# Slonczewski resonances on the upper cone

### 1. Beside "the upper cone": the model and its first premise

A doubly degenerate electronic state is coupled linearly to a doubly degenerate vibration with dimensionless coordinates $X=\rho\cos\phi$ and $Y=\rho\sin\phi$. The vibrational quantum $w=\hbar\omega$ and the coupling constant $k>0$ are both energies. Quadratic coupling, spin–orbit coupling and all further vibrations are left out. In a complex electronic basis, with Pauli matrices $\sigma_x,\sigma_y,\sigma_z$, the Hamiltonian is

$$H=\frac w2\left(-\partial_X^2-\partial_Y^2+\rho^2\right)+k\,(X\sigma_x+Y\sigma_y).\tag{1}$$

The coupling matrix has the eigenvalues $\pm k\rho$. The adiabatic sheets $V_\pm=\tfrac12w\rho^2\pm k\rho$ therefore touch at $\rho=0$, the apex, from which all energies $E$ are counted. The lower sheet has its minimum at the depth $E_{\rm JT}=k^2/2w$. A Slonczewski resonance is a vibrational level of the upper sheet that decays by passing to the lower one.

**Cone premise.** The term $\tfrac12w\rho^2$ is dropped. At the turning point $\rho=E/k$ its ratio to $k\rho$ is $E/4E_{\rm JT}$, so the premise reads $E\ll4E_{\rm JT}$. The lower sheet then falls without bound, and a wave that runs down it does not return. Note 11 restores the dropped term to first order.

### 2. Beside "$(k^2w)^{1/3}$": the scale precedes any solution

Put $(X,Y)=\ell\,(x,y)$ and $r=\rho/\ell$. The kinetic term acquires the factor $w/\ell^2$ and the coupling the factor $k\ell$. The choice $\ell=(w/k)^{1/3}$ makes both equal to

$$E_0=(k^2w)^{1/3}.$$

Measure energies in $E_0$, writing $\varepsilon=E/E_0$, and times in $\hbar/E_0$. With $\mathbf p=-i(\partial_x,\partial_y)$ the Hamiltonian becomes

$$\tilde H=\tfrac12p^2+x\sigma_x+y\sigma_y.\tag{2}$$

It describes a particle of unit mass under a force of unit magnitude. No parameter is left, so every position and every width of the cone problem is $E_0$ times a pure number.

### 3. Beside "$j$ is half-odd": what is conserved

The off-diagonal elements of (2) are $re^{\mp i\phi}$. Each changes the vibrational angular momentum $-i\partial_\phi$ by one unit and $\sigma_z/2$ by one unit in the opposite sense. Hence $J=-i\partial_\phi+\sigma_z/2$ commutes with $\tilde H$. A state with $J=j$ has the form

$$\Psi=\frac1{\sqrt r}\begin{pmatrix}u_1(r)\,e^{i(j-1/2)\phi}\\u_2(r)\,e^{i(j+1/2)\phi}\end{pmatrix},$$

and it is single-valued when $j=\pm\tfrac12,\pm\tfrac32,\dots$

The factor $r^{-1/2}$ removes the first derivative from the radial Laplacian and subtracts $\tfrac14$ from each squared angular momentum. The centrifugal terms of $u_1$ and $u_2$ are thus $[(j\mp\tfrac12)^2-\tfrac14]/2r^2=(j^2\mp j)/2r^2$. The combinations $u_\pm=(u_1\pm u_2)/\sqrt2$ diagonalise the potential and obey

$$-\tfrac12u_\pm''+\left(\frac{j^2}{2r^2}\pm r\right)u_\pm-\frac{j}{2r^2}\,u_\mp=\varepsilon u_\pm.\tag{3}$$

Reversing the signs of $j$ and of $u_-$ together leaves (3) unchanged, so the spectra of $\pm j$ coincide and we take $j>0$. The upper potential $r+j^2/2r^2$ is a well, with its minimum $\tfrac32j^{2/3}$ at $r=j^{2/3}$. The last term on the left lets this well leak, and it does so for every allowed $j$, since zero is not among them.

### 4. Beside "$n^{2/3}$": the action of the well

Let $p_0=\sqrt{2\varepsilon}$ be the momentum at the height of the apex.

**High-energy premise.**

$$p_0^3\gg1,\qquad\lambda\equiv\frac{j^2}{p_0^3}\ \text{ at most of order one}.\tag{4}$$

The inner turning point then lies near $d=j/p_0$ and the outer one near $\varepsilon$. Their ratio $d/\varepsilon=2\sqrt\lambda\,p_0^{-3/2}$ is small.

Omit the leak for the moment, and split the action $I=2\int(2\varepsilon-2r-j^2/r^2)^{1/2}dr$ at a radius $r_1$ with $d\ll r_1\ll\varepsilon$. Inside $r_1$ drop the cone term, and outside drop the centrifugal term:

$$\int_d^{r_1}\sqrt{p_0^2-j^2/r^2}\,dr\simeq p_0r_1-\frac{\pi j}2,\qquad\int_{r_1}^{\varepsilon}\sqrt{p_0^2-2r}\,dr\simeq\frac{p_0^3}3-p_0r_1.$$

The radius $r_1$ cancels in the sum. The leading terms of the action, of the radial period $T=dI/d\varepsilon$ and of the level spacing $\Delta=2\pi/T$ are

$$I=\tfrac23p_0^3-\pi j,\qquad T=2p_0,\qquad\Delta=\frac\pi{p_0}.\tag{5}$$

The Bohr–Sommerfeld rule for two simple turning points, $I=2\pi(n+\tfrac12)$ with $n=0,1,\dots$, gives

$$\varepsilon_n\simeq\tfrac12\left[3\pi\left(n+\tfrac j2+\tfrac12\right)\right]^{2/3}.\tag{6}$$

The exponent $\tfrac23$ is the inverse of the power in $I\propto\varepsilon^{3/2}$. The constant $\tfrac12$ inside the bracket was obtained without the leak, and note 8 revises it.

### 5. Beside "Landau–Zener": which event has the probability $P$

Treat the nuclei as passing the apex on the straight line $x=p_0t$, $y=d$, whose angular momentum has the magnitude $p_0d=j$. The electrons then see the Hamiltonian $p_0t\,\sigma_x+d\,\sigma_y$. In the eigenbasis of $\sigma_x$ this has the diagonal energies $\pm p_0t$ and a constant coupling of modulus $d$.

The Landau–Zener theorem applies to two states whose energy difference changes at a constant rate $s$ under a constant coupling $V$. It gives $\exp(-2\pi|V|^2/s)$ for the probability of remaining in the initial diabatic state. The diabatic state that is the upper one before the passage is the lower one after it, so remaining in it means changing sheets. With $s=2p_0$ and $|V|=d$ the exponent is $\pi d^2/p_0=\pi\lambda$. Since $p_0^3=(2E/E_0)^{3/2}$ and $E_0^{3/2}=kw^{1/2}$,

$$P=e^{-\pi\lambda}=\exp\left[-\frac{\pi j^2\,k\,w^{1/2}}{(2E)^{3/2}}\right].\tag{7}$$

This argument has used $j$ as a classical angular momentum, although for $j=\tfrac12$ the two components of $\Psi$ carry the angular momenta $0$ and $1$. The next two notes derive (7) from the wave equation, without a trajectory.

### 6. Beside "a pass of the apex": the same event in momentum space

The potential in (2) is linear in the coordinates, so the Schrödinger equation is of first order in the momentum representation. With polar coordinates $(p,\theta)$ in the momentum plane,

$$x\pm iy=i\,e^{\pm i\theta}\left(\partial_p\pm\frac ip\,\partial_\theta\right).$$

Fourier transformation preserves angular momentum, so the state can be written

$$\tilde\Psi=\frac1{\sqrt p}\begin{pmatrix}f(p)\,e^{i(j-1/2)\theta}\\i\,g(p)\,e^{i(j+1/2)\theta}\end{pmatrix}.$$

Define $W=\varepsilon-\tfrac12p^2$. The two rows of $\tilde H\tilde\Psi=\varepsilon\tilde\Psi$ become $g'+jg/p=-Wf$ and $f'-jf/p=Wg$. For $a=f+ig$ and $b=f-ig$ they read

$$a'=-iWa+\frac jp\,b,\qquad b'=iWb+\frac jp\,a.\tag{8}$$

No approximation beyond the cone premise has entered (8), and its coupling contains $j$ itself.

The quantity $W$ is the potential energy. Momenta $p<p_0$ therefore belong to the upper sheet, momenta $p>p_0$ to the lower sheet, and $p=p_0$ to the apex. Where $|W|\gg j/p$ the waves decouple, with $a\propto e^{-i\int W dp}$ and $b\propto e^{i\int W dp}$. The operator $i\partial_p$, which measures position along the direction of motion, then has the value $W$ for $a$ and $-W$ for $b$. A positive value means motion away from the apex:

| Range | Sheet | Wave $a$ | Wave $b$ |
|---|---|---|---|
| $p<p_0$ | upper | outward | inward |
| $p>p_0$ | lower | inward | outward |

Under the unit force each wave moves along $p$ at unit speed, so $|a|^2$ and $|b|^2$ measure fluxes. For real $\varepsilon$, equation (8) keeps $|a|^2-|b|^2$ constant, which expresses their balance. A resonance is defined as a solution that is regular at $p=0$ and has no inward wave on the lower sheet. For real $\varepsilon$ the second condition means $a\to0$ as $p\to\infty$, and the solution that obeys it is continued analytically to complex $\varepsilon$.

### 7. Beside "transfers population": amplitude and phase of one pass

Take $\varepsilon$ real, and near the apex put $\tau=p_0^{1/2}(p-p_0)$. For $|\tau|\ll p_0^{3/2}$ we have $W\simeq-p_0^{1/2}\tau$ and $j/p\simeq j/p_0$, so that

$$\frac{da}{d\tau}=i\tau a+\sqrt\lambda\,b,\qquad\frac{db}{d\tau}=-i\tau b+\sqrt\lambda\,a.\tag{9}$$

Eliminating $a$ gives Weber's equation, $d^2b/d\tau^2+(\tau^2+i-\lambda)b=0$. Take the solution $b=D_\nu(z)$, a parabolic cylinder function with $\nu=i\lambda/2$ and $z=\sqrt2\,e^{i\pi/4}\tau$. The second of equations (9) and the recurrence $D_\nu'+\tfrac12zD_\nu=\nu D_{\nu-1}$ then give

$$a=\sqrt2\,e^{i\pi/4}\,\nu\,\lambda^{-1/2}D_{\nu-1}(z).$$

For $\tau\to+\infty$ the argument of $z$ is $\pi/4$, and $D_\nu\simeq z^\nu e^{-z^2/4}$. Thus $a$ falls as $1/\tau$, so there is no inward wave on the lower sheet, while $|b|\to e^{-\pi\lambda/8}$.

For $\tau\to-\infty$ the argument of $z$ is $-3\pi/4$, where the asymptotic form has two terms:

$$D_\nu(z)\simeq z^\nu e^{-z^2/4}-\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{-i\pi\nu}z^{-\nu-1}e^{z^2/4}.$$

The first term survives in $b$ and the second in $a$. With $\psi=\tfrac12\tau^2-\tfrac14\lambda\ln(2\tau^2)$,

$$b\simeq e^{3\pi\lambda/8}e^{-i\psi},\qquad a\simeq\frac{\sqrt{\pi\lambda}\;e^{\pi\lambda/8}}{\Gamma(1-i\lambda/2)}\,e^{3\pi i/4}e^{i\psi}.$$

The flux leaving on the lower sheet, divided by the flux arriving on the upper one, is $e^{-\pi\lambda/4}/e^{3\pi\lambda/4}=e^{-\pi\lambda}$. This is (7), now established under premise (4) for every $j$, including $j=\tfrac12$.

The identity $|\Gamma(1-i\lambda/2)|^2=(\pi\lambda/2)/\sinh(\pi\lambda/2)$ gives $|a/b|^2=1-P$ for the part that stays on the upper sheet. With $\chi=\arg\Gamma(1-i\lambda/2)$ its amplitude is

$$\frac ab=\sqrt{1-P}\;\exp\left\{i\left[\frac{3\pi}4-\chi+\tau^2-\frac\lambda2\ln(2\tau^2)\right]\right\}.\tag{10}$$

### 8. Beside "quasi-bound": closing the orbit

Regularity at $p=0$ supplies a second expression for $a/b$. For $p\ll p_0$ set $W=\varepsilon$. The regular solution is then

$$f=\sqrt p\,J_{j-1/2}(\varepsilon p),\qquad g=-\sqrt p\,J_{j+1/2}(\varepsilon p).$$

For $\varepsilon p\gg j$ the asymptotic form of these Bessel functions gives $a/b=e^{-2i\Phi}$, with $\Phi\simeq\varepsilon p-\pi j/2+j^2/2\varepsilon p$.

Between this region and the apex the coefficients of (8) vary slowly on the scale of one oscillation. The WKB solutions follow the eigenvalues $\pm i(W^2-j^2/p^2)^{1/2}$ of the coefficient matrix, so that $\Phi'\simeq W-j^2/(2p^2W)$. Integrate by partial fractions, and fix the constant by the Bessel form:

$$\Phi=\varepsilon p-\frac{p^3}6-\frac{\pi j}2+\frac{j^2}{p_0^2\,p}-\frac\lambda2\ln\frac{p_0+p}{p_0-p}.\tag{11}$$

Premise (4) opens a window $1\ll-\tau\ll p_0^{1/2}$ in which both (10) and (11) apply. There (11) reduces to

$$-2\Phi=-\tfrac23p_0^3+\pi j-2\lambda+\tau^2+\frac\lambda2\ln\frac{4p_0^3}{\tau^2}.$$

Now equate $e^{-2i\Phi}$ to (10). The terms $\tau^2$ and $\ln\tau^2$ cancel, so the result does not depend on the matching point. The two exponents may differ by a multiple of $2\pi i$, which we write as $2\pi i(n+1)$. This leaves the resonance condition

$$\tfrac23p_0^3=2\pi\left(n+\frac j2+\frac58\right)+\delta+\frac i2\ln(1-P),\tag{12}$$

$$\delta=\frac\lambda2\ln(8p_0^3)-2\lambda+\chi.$$

Stirling's series for $\chi$ at large $\lambda$ contains the constant $-\pi/4$, which turns $\tfrac58$ into the $\tfrac12$ of (6). The integer $n$ therefore counts the levels as it did in note 4.

### 9. Beside "width": why a logarithm appears

For real $\varepsilon$ the last term of (12) is imaginary and the others are real, so the condition, continued analytically, is met at a complex energy $\varepsilon=\varepsilon_n-i\gamma/2$. The population then decays as $e^{-\gamma t}$. In ordinary units the full width is $\gamma E_0$ and the lifetime is $\hbar/\gamma E_0$.

Under (4) the imaginary term is at most of order $\ln p_0$, which is small beside $p_0^3$. We may therefore linearise about the real energy. The left side has the derivative $2p_0=T$, while the derivatives of $\delta$ and $\ln(1-P)$ are at most of order $p_0^{-2}\ln p_0$ and are dropped.

The real part of (12) gives the positions:

$$E_n=\tfrac12(k^2w)^{1/3}\left[3\pi\left(n+\frac j2+\frac58\right)+\frac32\,\delta\right]^{2/3}.\tag{13}$$

Here $\delta$ is taken at $E_n$ itself. At fixed $j$ it vanishes as $n\to\infty$, and $E_n$ approaches $(k^2w)^{1/3}n^{2/3}$ times the factor $\tfrac12(3\pi)^{2/3}$ = 2.231.

The imaginary part gives the widths, with $P$ and $p_0$ taken at $E_n$:

$$\gamma=\frac{-\ln(1-P)}{2p_0},\qquad\frac\gamma\Delta=\frac{-\ln(1-P)}{2\pi}.\tag{14}$$

The first relation can be written $e^{-\gamma T}=1-P$. The apex is passed once in each radial period, and each pass leaves the fraction $1-P$ on the upper sheet. For $P\ll1$ it reduces to $\gamma=P/T$, the frequency of passes times the loss per pass.

### 10. Beside "broader with energy, sharper with $j$": in what sense

At fixed energy, $\lambda$ grows as $j^2$ while $T$ stays the same. Hence $P$, $\gamma$ and $\gamma/\Delta$ all fall as $j$ rises. In the picture of note 5, a larger $j$ keeps the path farther from the apex, where the gap $2d$ between the sheets is wider.

At fixed $j$, $\lambda$ falls as $E^{-3/2}$. Hence $P$ and $\gamma/\Delta$ rise steadily with energy: the resonances broaden relative to their spacing.

The width itself also contains the frequency of passes, $1/T\propto E^{-1/2}$, which falls. To weigh the two effects put $\Lambda=\pi\lambda$ and $L=-\ln(1-e^{-\Lambda})$. Then (14) becomes

$$\gamma=\frac12\left(\frac{\Lambda}{\pi j^2}\right)^{1/3}L,$$

which is stationary where $G\equiv(e^\Lambda-1)L/\Lambda=3$. The inequality $L\le1/(e^\Lambda-1)$ gives

$$\frac{d\ln G}{d\Lambda}=\frac{e^\Lambda}{e^\Lambda-1}-\frac1{(e^\Lambda-1)L}-\frac1\Lambda\le\frac1{e^\Lambda-1}-\frac1\Lambda<0.$$

So $G$ falls monotonically from infinity to zero, and there is a single root, $\Lambda_*$ = 0.0556. It is a maximum of $\gamma$, because $\gamma$ is positive and vanishes at both ends of the range of $\Lambda$. The maximum lies at $E_*/E_0$ = 7.36 $j^{4/3}$ and has the height $\gamma_*$ = 0.380 $j^{-2/3}$.

The absolute width therefore grows with energy below $E_*$. Far above $E_*$ it declines as $E^{-1/2}\ln E$, more slowly than the spacing, which declines as $E^{-1/2}$.

Over what range of energy do the resonances actually broaden? The plot shows the width (14) for $j=\tfrac12$, $\tfrac32$ and $\tfrac52$ as a continuous function of $E/E_0$, on which the resonances lie at the discrete energies $E_n$. The width for $j=\tfrac12$ peaks already at $E_*/E_0$ = 2.9, while the curves for $\tfrac32$ and $\tfrac52$ stay below it throughout and keep rising up to 13 and 25, respectively.

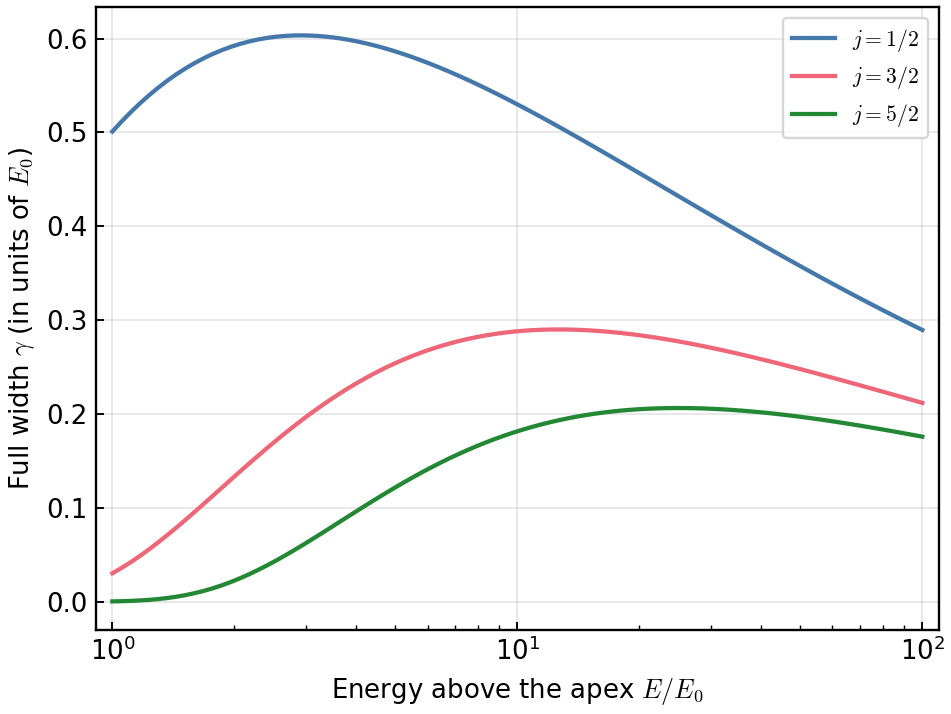

### 11. Beside "cone": putting the harmonic term back

In scaled units the dropped term is $\tfrac12\kappa r^2$, with $\kappa=(w/E_0)^2=E_0/2E_{\rm JT}$. It vanishes at the apex together with its gradient, so it leaves the passage described by (7) unchanged at leading order.

To first order, a small added potential changes the action at fixed energy by $-T$ times its average over the orbit. The level therefore moves up by that average. For $d\ll\varepsilon$ the orbit is $r=\varepsilon-t^2/2$ with $|t|\le p_0$, and the mean of $r^2$ is $8\varepsilon^2/15$. The first-order shift is $4\kappa\varepsilon^2/15$, or in ordinary units

$$E^{(1)}_n=\frac{2E_n^2}{15E_{\rm JT}}.\tag{15}$$

The harmonic term also confines the lower sheet, so the spectrum of (1) is discrete and the escaping wave comes back. A straight path through the apex that changes sheets follows the single parabola $\tfrac12wX^2+kX$, whose period is $2\pi/\omega$. The centre of this parabola lies on the lower-sheet side, so more than half of the period is spent there. On such a path the return takes longer than $\pi/\omega$, and until then the decay is one-way, as (14) supposes.

### 12. Beside "the $^2E_g$ band of Ti³⁺": a numerical illustration

Take a model Ti³⁺ ion, with one $d$ electron, at the centre of a regular octahedron of oxide ions. Promoting the electron from the $t_{2g}$ to the $e_g$ orbitals gives the $^2E_g$ state, and $X$ and $Y$ are the two components of the $e_g$ stretching vibration of the octahedron. Energies are quoted as wavenumbers.

Assume $w$ = 300 cm⁻¹ and $E_{\rm JT}$ = 3000 cm⁻¹. These are round model parameters, and all the results below belong to the model. They give $k=(2wE_{\rm JT})^{1/2}$ = 1342 cm⁻¹ and $E_0$ = 814 cm⁻¹.

The table lists positions above the apex from (13), probabilities from (7), widths from (14) and shifts from (15). The shifts are not included in the positions.

The two columns marked "matrix" solve (2) without premise (4). Under the substitution $r\to re^{i\vartheta}$ with $0<\vartheta<\pi/3$, the outward wave $\exp[i(2r)^{3/2}/3]$ on the lower cone decays, and the tail under the upper cone still decays. Each resonance thus becomes an eigenvalue $\varepsilon_n-i\gamma/2$ of $\tfrac12e^{-2i\vartheta}p^2+e^{i\vartheta}(x\sigma_x+y\sigma_y)$. This operator is represented for each $j$ in 40 two-dimensional oscillator functions of scaled length 1.4, with $\vartheta$ = 0.3.

| $j$ | $n$ | $E_n$ (cm⁻¹) | $E_n$, matrix (cm⁻¹) | $P$ | Width (cm⁻¹) | Width, matrix (cm⁻¹) | $\gamma/\Delta$ | Shift (cm⁻¹) |
|---|---|---|---|---|---|---|---|---|
| 1/2 | 0 | 1664 | 1672 | 0.909 | 483 | 483 | 0.38 | 123 |
| 1/2 | 1 | 2764 | 2767 | 0.957 | 490 | 490 | 0.50 | 340 |
| 1/2 | 2 | 3674 | 3676 | 0.971 | 482 | 482 | 0.57 | 600 |
| 3/2 | 0 | 2265 | 2274 | 0.583 | 151 | 145 | 0.14 | 228 |
| 3/2 | 1 | 3247 | 3250 | 0.731 | 189 | 187 | 0.21 | 468 |
| 5/2 | 0 | 2804 | 2813 | 0.337 | 64 | 56 | 0.065 | 349 |

The positions from (13) differ from the matrix values by at most 0.48 percent. The widths differ by at most 4.2 percent in the first five rows. They differ by 13 percent in the last row, which has the largest $d/\varepsilon$, namely 0.28. The parameter $E/4E_{\rm JT}$ of the cone premise runs from 0.14 to 0.31 over the table.

The levels $(j,n)=(\tfrac12,1)$ and $(\tfrac52,0)$ have nearly the same energy, yet by (14) the second is narrower by a factor of 7.7. For $j=\tfrac32$ both levels lie below $E_*$, and the width grows with $n$. For $j=\tfrac12$ the maximum $E_*$ = 2380 cm⁻¹ falls between the first two levels. These three widths are nearly equal, while $\gamma/\Delta$ keeps rising.

For absorption, assume that the initial vibrational state is the ground state of an undisplaced oscillator and that the transition moment does not depend on $X$ and $Y$. The wave placed on the $^2E_g$ sheets then has zero vibrational angular momentum, which by note 3 selects $j=\pm\tfrac12$. The first three rows are therefore the ones that belong to this absorption band. Their lifetimes are all shorter than the bound $\pi/\omega$ = 55.6 fs on the return time. The lowest of them loses 91 percent of its population at each pass of the apex and has a lifetime of 11.0 fs.